## Observed capability: limits and scaling in the precision-to-tolerance ratio

### Premises and the exact relation

An eddy-current gauge reads the copper thickness that remains after chemical-mechanical polishing. Let the reading be $Y = X + E$, where $X$ is the true thickness, with standard deviation $\sigma_p$, and $E$ is the gauge error, with standard deviation $\sigma_g$. The error is independent of $X$, and the gauge has unit gain. A constant bias in $E$ does not alter any variance. Write $T = \mathrm{USL} - \mathrm{LSL}$ for the tolerance width and define

$$C=\frac{T}{6\sigma_p},\qquad C_o=\frac{T}{6\sigma_o},\qquad r=\frac{P}{T}=\frac{6\sigma_g}{T}.$$

Here $C$ is the true capability, $C_o$ the observed one, and $\sigma_o$ the standard deviation of $Y$. The symbol $P/T$ denotes the precision-to-tolerance ratio, with $P=6\sigma_g$. All standard deviations are population values.

Independence removes the covariance, so $\sigma_o^2=\sigma_p^2+\sigma_g^2$. Multiplying by $36/T^2$ gives

$$\frac{1}{C_o^2}=\frac{1}{C^2}+r^2 .$$

For $\sigma_p>0$ the first term on the right is positive, hence $C_o<1/r$. This ceiling binds the population value. With normally distributed readings, the sample standard deviation of two or more readings has a positive density at every positive value, so a capability estimated from a finite sample exceeds $1/r$ with positive probability.

### Dimensional analysis

The three inputs $\sigma_p$, $\sigma_g$ and $T$ are lengths. Together with the dimensionless $C_o$ they make four quantities with one independent dimension, so three dimensionless groups suffice: $C_o$, $C$ and $r$. The exact relation reduces these further. With

$$x=rC=\frac{\sigma_g}{\sigma_p},$$

it becomes

$$\frac{C_o}{C}=f(x),\qquad rC_o=f(1/x),\qquad f(x)=\frac{1}{\sqrt{1+x^2}} .$$

All cases therefore fall on one curve. Exchanging $\sigma_p$ and $\sigma_g$ leaves $C_o$ unchanged and replaces $x$ by $1/x$, so the large-$x$ regime follows from the small-$x$ regime.

The tolerance width does not enter $x$. At fixed standard deviations $C_o$ is proportional to $T$ for small and large $T$ alike, with no correction and no crossover between regimes.

### Small and large regimes

Put $u=x^2$ and apply Taylor's theorem to $(1+u)^{-1/2}$. The first derivative at zero is $-1/2$. The second derivative is $\tfrac34(1+u)^{-5/2}$, which lies between 0 and $\tfrac34$ for $u>0$. The Lagrange remainder then gives

$$1-\frac{x^2}{2}<f(x)<1-\frac{x^2}{2}+\frac{3x^4}{8}.$$

**Process-limited regime, $x\ll1$.** This is reached by small $\sigma_g$ at fixed $\sigma_p$, or by large $\sigma_p$ at fixed $\sigma_g$:

$$C_o\simeq\frac{T}{6\sigma_p}\left(1-\frac{\sigma_g^2}{2\sigma_p^2}\right)=C\left(1-\frac{r^2C^2}{2}\right).$$

The relative loss is quadratic in the gauge error. To leading order, halving $\sigma_g$ divides the loss by four.

**Gauge-limited regime, $x\gg1$.** This is reached by large $\sigma_g$ at fixed $\sigma_p$, or by small $\sigma_p$ at fixed $\sigma_g$. Replacing $x$ by $1/x$ gives

$$C_o\simeq\frac{T}{6\sigma_g}\left(1-\frac{\sigma_p^2}{2\sigma_g^2}\right)=\frac1r\left(1-\frac{1}{2r^2C^2}\right).$$

In terms of the groups, small $r$ at fixed $C$ is process-limited, and large $C$ at fixed $r$ is gauge-limited.

### Where the crossover lies

The two leading forms, $C$ and $1/r$, are equal at $x=1$, that is, at $\sigma_p=\sigma_g$ or $r=1/C$. There $C_o=C/\sqrt2$. The logarithmic slopes show the exchange of control:

$$\frac{\partial\ln C_o}{\partial\ln\sigma_p}=-\frac{1}{1+x^2},\qquad
\frac{\partial\ln C_o}{\partial\ln\sigma_g}=-\frac{x^2}{1+x^2}.$$

Both equal $-1/2$ at the crossover. Their sum is $-1$, which balances the slope $+1$ in $T$, as a dimensionless result requires.

To give the crossover a width, let $\delta$ be the permitted fractional departure from a leading form. Solving $f(x)=1-\delta$ yields

$$x_\delta=\sqrt{(1-\delta)^{-2}-1}.$$

When $x_\delta<1$, the crossover region runs from $x_\delta$ to $1/x_\delta$. For $\delta=$ 0.1 its ends are 0.484 and 2.06, a span by a factor of 4.26.

### Recovering the true capability

For $C_o<1/r$ the relation inverts to

$$C=\frac{C_o}{\sqrt{1-r^2C_o^2}},\qquad
\frac{\partial\ln C}{\partial\ln C_o}=\frac{1}{1-r^2C_o^2}=1+x^2 .$$

A small relative error in $C_o$ is thus multiplied by $1+x^2$. Near the ceiling, set $C_o=(1-\varepsilon)/r$ with $0<\varepsilon<1$. Since $1-(1-\varepsilon)^2=2\varepsilon(1-\varepsilon/2)$,

$$C=\frac{1-\varepsilon}{r\sqrt{2\varepsilon(1-\varepsilon/2)}}\simeq\frac{1}{r\sqrt{2\varepsilon}}\left(1-\frac{3\varepsilon}{4}\right).$$

The true capability needed to approach the ceiling diverges as $\varepsilon^{-1/2}$.

### Numbers for a copper polishing step

Consider a model process with thickness limits of 440 nm and 560 nm, an assumed gauge standard deviation of 5 nm and an assumed process standard deviation of 12 nm. Then $T=$ 120 nm, $r=$ 0.250, $C=$ 1.67 and $x=$ 0.417. The observed capability is 1.54, below the ceiling of 4. The Taylor bounds place it between 1.522 and 1.541.

The table keeps the gauge and limits fixed and varies the assumed $\sigma_p$. Its last column uses the process-limited form with its correction for $x\le1$ and the gauge-limited form with its correction for $x>1$.

| $\sigma_p$ (nm) | $x$ | $C$ | $C_o$ | Corrected limiting form |
|---:|---:|---:|---:|---:|
| 25 | 0.200 | 0.800 | 0.784 | 0.784 |
| 12 | 0.417 | 1.67 | 1.54 | 1.52 |
| 5 | 1 | 4 | 2.83 | 2 |
| 2 | 2.50 | 10 | 3.71 | 3.68 |
| 1 | 5 | 20 | 3.92 | 3.92 |

The third row is the crossover. Both corrected forms give half the common leading value there, whereas the exact factor is $1/\sqrt2$. With $\delta=$ 0.1, the crossover region extends from $\sigma_p=$ 2.42 nm to 10.3 nm. The original process lies above this interval and is process-limited by that criterion.

The plot below shows the observed capability and its two leading forms against $\sigma_p$, with $\sigma_g=$ 5 nm and $T=$ 120 nm held fixed. The observed capability follows $C$ at large $\sigma_p$ and levels off towards the ceiling $1/r$ at small $\sigma_p$. Between the vertical lines, which mark the crossover region for $\delta=$ 0.1, it falls short of both forms by more than this fraction.

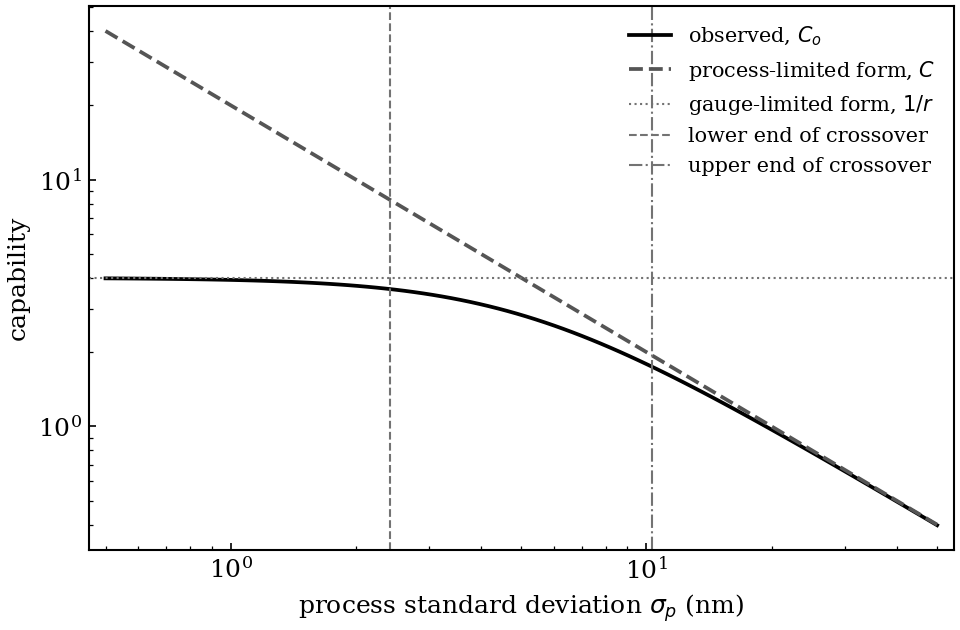

Suppose acceptance requires $C_o\ge A$ with $A=$ 1.5. The inverse relation demands a true capability of at least 1.62, or $\sigma_p\le$ 12.4 nm. At the original standard deviations, the acceptance boundary in tolerance width is $T=6\sigma_oA=$ 117 nm. An observed capability within a fraction $\varepsilon=$ 0.01 of the ceiling would require $C=$ 28.1, or $\sigma_p=$ 0.712 nm.

### Scaling with repeated readings

Let each reported thickness be the mean of $n$ readings whose errors have equal variance and are independent of one another and of $X$. Then $\sigma_g$, $r$ and $x$ are each divided by $\sqrt n$, and

$$C_o(n)=\frac{C}{\sqrt{1+x^2/n}} .$$

For $n\ll x^2$, $C_o\simeq\sqrt n/r$. For $n\gg x^2$, $C_o\simeq C[1-x^2/(2n)]$. The crossover is at $n=x^2$, which is 25 readings for the last row of the table. For the original process $x^2=$ 0.174, so a single reading is already on the process-limited side.

Requiring $C_o(n)\ge(1-\eta)C$ gives

$$n\ge\frac{x^2}{(1-\eta)^{-2}-1}.$$

For the original process and $\eta=$ 0.01, the smallest integer is $n=$ 9. Averaging raises the ceiling to $\sqrt n/r$, while the limit of $C_o(n)$ as $n\to\infty$ is the true capability $C$.